# Optimum negative gate bias for dark current

A transfer or storage gate is held off at a negative bias of magnitude $V$. Let the dark current collected beside it be the sum of a surface term and a tunnelling term,

$$I(V)=i_s+i_t,\qquad i_s=I_s\,e^{-V/v_s},\qquad i_t=I_t\,e^{V/v_t},\tag{1}$$

with four positive constants $I_s$, $I_t$, $v_s$, $v_t$. If $I_sv_t>I_tv_s$, the current has its minimum at the positive bias

$$V^*=\frac{v_sv_t}{v_s+v_t}\,\ln\frac{I_sv_t}{I_tv_s},\tag{2}$$

and there the two terms stand in the ratio $i_s/i_t=v_s/v_t$.

## Comments on the two terms

**At "negative bias": geometry and signs.** The model is a gate on an oxide over a p-type well. One edge of the gate overlaps an n-type storage node that collects electrons. Potentials are measured from the neutral well, so the gate voltage is $V_G=-V$ with $V\ge0$, and a larger $V$ means a more negative gate. The elementary charge is $q>0$, and a current is $q$ times the number of electrons delivered to the node per unit time. The temperature $T$ and the potential of the node are held constant. The two sources are taken to act independently, so that their currents add.

**At "surface term": why holes suppress generation.** Let the interface have area $A$ and carry $N_{it}$ traps per unit area. The traps lie at the intrinsic level and have the same capture coefficient $c$ for electrons and holes. Detailed balance then gives both emission rates as $cn_i$, where $n_i$ is the intrinsic density. Every emitted electron is assumed to reach the node without being recaptured.

Let $f$ be the fraction of traps holding an electron and $p_s$ the hole density at the surface. An empty trap fills by emitting a hole. A filled trap empties by emitting its electron or by capturing a hole. In the steady state these rates balance:

$$cn_i(1-f)=cn_if+cp_sf\quad\Longrightarrow\quad f=\frac{n_i}{p_s+2n_i}.$$

Electrons leave the traps at the rate $N_{it}cn_if$ per unit area. With $s_0=cN_{it}$, the surface current is

$$I_{\rm surf}=\frac{qAs_0n_i^2}{p_s+2n_i}.\tag{3}$$

Raising $p_s$ lowers this current because hole capture empties the traps before they can emit an electron.

**At $v_s$: from gate voltage to hole density.** Take the holes to be nondegenerate and in equilibrium with the well, whose hole density is $p_b$. At surface potential $\psi_s$ the Boltzmann law gives $p_s=p_b\,e^{-q\psi_s/k_BT}$.

Let $C_{ox}$ be the oxide capacitance per unit area and $C_s$ that of the semiconductor with its traps. Both are taken as constant over the bias range, which includes the premise that the surface holes are too few to add to $C_s$. The changes of charge on the two sides of the oxide are equal and opposite, so

$$C_{ox}(dV_G-d\psi_s)=C_s\,d\psi_s\quad\Longrightarrow\quad d\psi_s=-\frac{dV}{m},\qquad m=1+\frac{C_s}{C_{ox}}.$$

Integrating from $V=0$, where the surface hole density is $p_0$, gives

$$p_s=p_0\,e^{V/v_s},\qquad v_s=\frac{mk_BT}{q}.\tag{4}$$

Substitution in (3) yields

$$I_{\rm surf}=\frac{I_s\,e^{-V/v_s}}{1+\eta},\qquad I_s=\frac{qAs_0n_i^2}{p_0},\qquad \eta=\frac{2n_i}{p_0}\,e^{-V/v_s}.\tag{5}$$

The first term of (1) is (5) under the premise $\eta\ll1$. Since $\eta$ falls with $V$, this premise holds at every $V\ge0$ if $p_0\gg2n_i$.

**At "tunnelling term": the exponential is a tangent.** A more negative gate increases the voltage between node and gate. Represent the field at the overlap by a uniform value $F$ that is linear in this voltage, and take the band-to-band current to have the Kane form:

$$I_{\rm tun}=KF^2e^{-B/F},\qquad F=\frac{V+V_0}{\ell}.\tag{6}$$

Here $K$, $B$, the effective length $\ell$ and the offset $V_0$, which contains the node potential, are positive constants. Because $\ln I_{\rm tun}$ depends on $F$ through $2\ln F-B/F$, and $dF/dV=1/\ell$,

$$\frac{d\ln I_{\rm tun}}{dV}=\frac1\ell\left(\frac2F+\frac B{F^2}\right),\qquad \frac{d^2\ln I_{\rm tun}}{dV^2}=-\frac2{\ell^2}\left(\frac1{F^2}+\frac B{F^3}\right).$$

Choose a reference bias $V_r$, with field $F_r$ and tunnelling current $I_r$, and replace $\ln I_{\rm tun}$ by its tangent there. The result is $I_r\,e^{(V-V_r)/v_t}$, which is the second term of (1) with

$$v_t=\frac{V_r+V_0}{2+B/F_r},\qquad I_t=I_r\,e^{-V_r/v_t}.\tag{7}$$

Thus $I_t$ is the value of the tangent extrapolated to zero bias, and both $I_t$ and $v_t$ depend on the chosen $V_r$.

**At "the sum": what the two replacements cost.** The second derivative above is negative, and its magnitude falls as $F$ rises. Let $F_<$ be the smaller of $F$ and $F_r$. Taylor's theorem with the Lagrange remainder then gives

$$e^{-\varepsilon}\le\frac{I_{\rm tun}}{i_t}\le1,\qquad \varepsilon=\frac{(V-V_r)^2}{\ell^2}\left(\frac1{F_<^2}+\frac B{F_<^3}\right).$$

Using $e^{-\varepsilon}\ge1-\varepsilon$ for this term and $1/(1+\eta)\ge1-\eta$ for the surface term, we find

$$0\le1-\frac{I_{\rm surf}+I_{\rm tun}}{I}\le\max(\eta,\varepsilon).\tag{8}$$

Equation (1) therefore describes the model gate over the biases at which the premises of (3), (4) and (6) hold and both $\eta$ and $\varepsilon$ are small compared with 1. To apply (2) to that gate, $V^*$ has to lie in this range.

## Comments on the optimum

**At "minimum": existence and uniqueness.** Treat (1) for the moment as a function on the whole real line. Its derivatives are

$$I'=-\frac{i_s}{v_s}+\frac{i_t}{v_t},\qquad I''=\frac{i_s}{v_s^2}+\frac{i_t}{v_t^2}>0.$$

The slope is continuous and strictly increasing. It tends to $-\infty$ as $V\to-\infty$ and to $+\infty$ as $V\to+\infty$. It therefore has a single zero, with $I$ falling before it and rising after it, and this zero is the global minimum.

**At the logarithm: solving for the bias.** Setting $I'=0$ gives

$$\frac{I_s}{v_s}\,e^{-V^*/v_s}=\frac{I_t}{v_t}\,e^{V^*/v_t}.\tag{9}$$

Collect the exponentials on one side:

$$\exp\left[V^*\left(\frac1{v_s}+\frac1{v_t}\right)\right]=\frac{I_sv_t}{I_tv_s}.$$

Define $w=v_sv_t/(v_s+v_t)$, so that the bracketed exponent is $V^*/w$. Taking the logarithm and multiplying by $w$ gives (2). The prefactors enter through their ratio, so multiplying both by the same factor leaves $V^*$ unchanged.

**At the condition $I_sv_t>I_tv_s$: whether negative bias helps.** The logarithm in (2) is positive when $I_s/v_s>I_t/v_t$. This is the statement $I'(0)<0$: at zero bias the surface term falls faster than the tunnelling term rises. If instead $I_sv_t\le I_tv_s$, then $I'(0)\ge0$, and the increasing slope is positive for every $V>0$. The minimum of (1) on the allowed range $V\ge0$ is then at $V=0$.

**At "ratio": the slopes balance.** Equation (9) says $i_s/v_s=i_t/v_t$, which is the stated ratio $i_s/i_t=v_s/v_t$. Writing $I_{\min}=I(V^*)$, the two shares are

$$i_s(V^*)=aI_{\min},\qquad i_t(V^*)=bI_{\min},\qquad a=\frac{v_s}{v_s+v_t},\quad b=\frac{v_t}{v_s+v_t},\tag{10}$$

with $a+b=1$. The term with the smaller voltage scale carries the smaller share, whatever the prefactors are.

The currents themselves are equal where $I_se^{-V/v_s}=I_te^{V/v_t}$, that is, at $V_\times=w\ln(I_s/I_t)$. Subtracting this from (2) gives

$$V^*-V_\times=w\ln\frac{v_t}{v_s}.\tag{11}$$

For $v_t>v_s$ the optimum lies at a more negative gate voltage than the crossing of the two currents.

**At $I_{\min}$: the depth of the minimum.** Call the common value of the two sides of (9) $\lambda$, so that $I_{\min}=(v_s+v_t)\lambda$. Write $\lambda=\lambda^a\lambda^b$, and use the left side of (9) in the first factor and the right side in the second. The exponentials cancel, because $a/v_s=b/v_t=1/(v_s+v_t)$. What remains is

$$I_{\min}=(v_s+v_t)\left(\frac{I_s}{v_s}\right)^{a}\left(\frac{I_t}{v_t}\right)^{b}.\tag{12}$$

Since $I_s$ is proportional to $N_{it}$, halving the trap density with the other constants fixed, and readjusting the bias, multiplies the minimum current by $2^{-a}$, provided the new optimum is still positive.

**At $V^*$: the price of missing it.** Put $V=V^*+\delta$ in (1) and use (10):

$$\frac{I(V^*+\delta)}{I_{\min}}=a\,e^{-\delta/v_s}+b\,e^{\delta/v_t}=1+\frac{\delta^2}{2v_sv_t}+\frac{(v_s-v_t)\,\delta^3}{6v_s^2v_t^2}+O(\delta^4).\tag{13}$$

The linear term vanishes because $a/v_s=b/v_t$. The quadratic term shows that the width of the minimum is set by $\sqrt{v_sv_t}$. At the crossing, (11) gives $\delta=w\ln(a/b)$. With $w/v_s=b$ and $w/v_t=a$, each of the two exponential terms in (13) becomes $a^ab^b$, so

$$I(V_\times)=2a^ab^b\,I_{\min}.\tag{14}$$

Errors of equal size and opposite sign are compared by subtraction:

$$\frac{I(V^*+\delta)-I(V^*-\delta)}{I_{\min}}=\frac{2\delta}{v_s+v_t}\left[\frac{\sinh(\delta/v_t)}{\delta/v_t}-\frac{\sinh(\delta/v_s)}{\delta/v_s}\right].$$

The function $\sinh(x)/x$ increases for $x>0$, since its power series in $x^2$ has positive coefficients. For $v_t>v_s$ and $\delta>0$ the bracket is therefore negative: too much negative bias costs less than too little by the same amount.

**At the prefactors: a defective pixel.** Model a defective pixel as one whose $I_t$ is multiplied by $\kappa>1$, with the other three constants unchanged. By (2) its own optimum moves by $-w\ln\kappa$. If that optimum is still positive, (12) shows that its minimum current is $\kappa^bI_{\min}$. Held at the optimum of a normal pixel, it carries $(a+b\kappa)I_{\min}$, by (10). For a pixel whose $I_s$ is multiplied by $\kappa$, the corresponding results are $+w\ln\kappa$, $\kappa^aI_{\min}$ and $(a\kappa+b)I_{\min}$. The two kinds of defect thus move the optimum in opposite directions.

**At "dark current": the same bias minimises its noise.** Let the electrons arrive as independent Poisson events during a storage time $t_h$. Their mean number is $N=It_h/q$, and their standard deviation is $\sqrt N$. Both increase with $I$, so $V^*$ minimises the dark charge and its shot noise together.

## Numerical illustration: a global-shutter storage gate at 330 K

A model storage gate is held off for $t_h$ = 20 ms while the charge in its node waits for readout. The following parameters are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Divider factor $m$ | 2 |
| Surface prefactor $I_s/q$ | 50000 electrons/s |
| Zero-bias hole ratio $p_0/n_i$ | 100 |
| Tunnelling field constant $B$ | 2 × 10⁷ V/cm |
| Effective length $\ell$ | 40 nm |
| Offset $V_0$ | 3.6 V |
| Reference bias $V_r$ | 0.4 V |
| Tunnelling rate $I_r/q$ at $V_r$ | 50 electrons/s |

Equation (4) gives $v_s$ = 56.9 mV. The reference field is $F_r$ = 1.00 × 10⁶ V/cm, and (7) gives $v_t$ = 182 mV and $I_t/q$ = 5.54 electrons/s. Hence $w$ = 43.3 mV. The argument of the logarithm in (2) is 2.89 × 10⁴, which exceeds 1, and the optimum is

**$V^*$ = 0.445 V, that is, a gate voltage of −0.445 V.**

At this bias the surface term supplies 20.0 electrons/s and tunnelling supplies 64.0 electrons/s. Their ratio is 0.313, equal to $v_s/v_t$. Their sum, 84.0 electrons/s, agrees with (12) and is lower than the zero-bias value of (1) by a factor of 595. The node collects on average 1.68 dark electrons per storage time, with a shot noise of 1.30 electrons.

The two currents cross at $V_\times$ = 0.395 V, where (14) gives 1.15 times the minimum current. A bias 0.1 V beyond the optimum gives 1.36 times the minimum, and a bias short of it by the same amount gives 1.82 times the minimum. A defective pixel with its tunnelling prefactor multiplied by $\kappa$ = 10 carries 7.86 times $I_{\min}$ at $V^*$, and 5.78 times $I_{\min}$ at its own optimum of 0.345 V.

At $V^*$ the two small quantities are $\eta$ = 8.0 × 10⁻⁶ and $\varepsilon$ = 0.0026, so by (8) the sum of (5) and (6) differs from (1) there by less than 1 per cent. Minimising that sum numerically between 0.2 V and 0.7 V, without either replacement, gives 83.9 electrons/s at a bias of 0.446 V, which is 1.1 mV above the value from (2).

The dark current falls steeply with the surface term, reaches its minimum at $V^*$ = 0.445 V, beyond the crossing at $V_\times$ = 0.395 V, and then rises more slowly with the tunnelling term. The plot shows (1) and its two terms against bias on a logarithmic current axis, for the tabulated parameters at 330 K. The sum of (5) and (6) is indistinguishable from (1) near the minimum and drops slightly below it at the largest biases, where the tangent taken at $V_r$ = 0.4 V overestimates the tunnelling current.

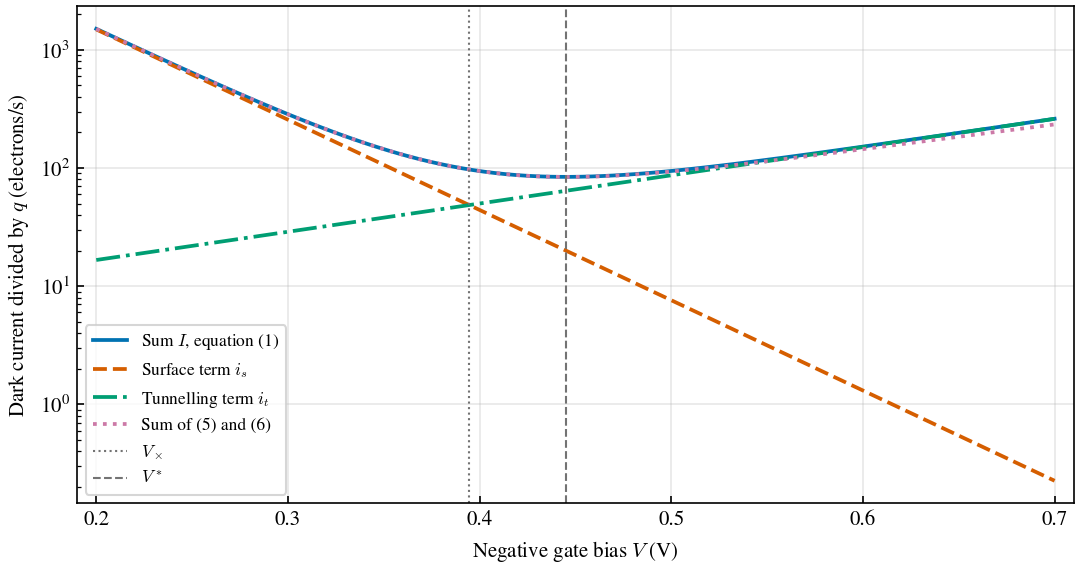

